A defect in a resistive-switching cell makes the read current jump between two levels, and you want the rate $a$ of leaving one of them to within 2%. How fast must the detector be, and how long should you record? The curves below come from a model in which the trap switches without memory and the detector follows after a random, exponentially distributed delay of mean $1/g$, equal for both directions. The rate of leaving the other level is $b$; stars mark rates taken from the mean recorded dwell times.

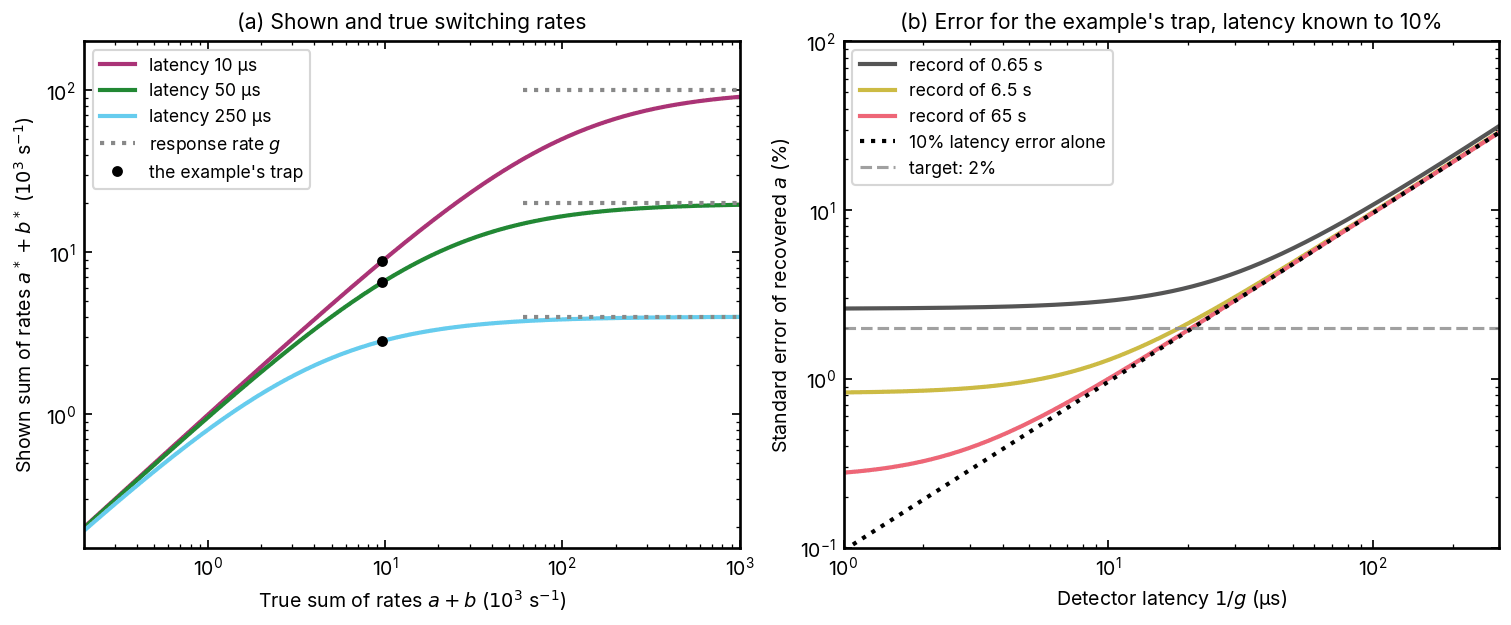

**Start with the vertical stack of black dots in (a).** All three describe the same trap, seen by different detectors. Where a curve still climbs steeply, the recorded rates respond to the true ones. Where it flattens towards its dotted ceiling, very different traps give nearly the same record, so correcting for missed jumps becomes delicate.

**Then set the recording time in (b).** Towards the left, the curves level off at the statistical error. The dark grey one stays above the dashed target throughout, so 0.65 s is too short at any latency drawn. The yellow one gets below it.

**Now set the latency.** Follow yellow to the dashed line and read the latency beneath: that is your upper limit for a 6.5 s record. Salmon crosses only slightly further right, so ten times the recording time hardly relaxes the demand on the detector. Both curves are closing in on the black dotted line, the error from knowing the latency only to 10%, which no amount of recording removes. A 10 µs detector with a 6.5 s record leaves a comfortable margin.

**If you are stuck with 50 µs,** improve the calibration. The dotted line there reads about 5%, and it scales with the calibration error. Knowing the latency to 3% brings this part down to about 1.5%. Combined with the 1.1% statistical error of a 6.5 s record,

$$\sqrt{1.5^2+1.1^2}\approx1.9\%,$$

which just meets the target.

A detector built from a filter and a threshold needs its own curves.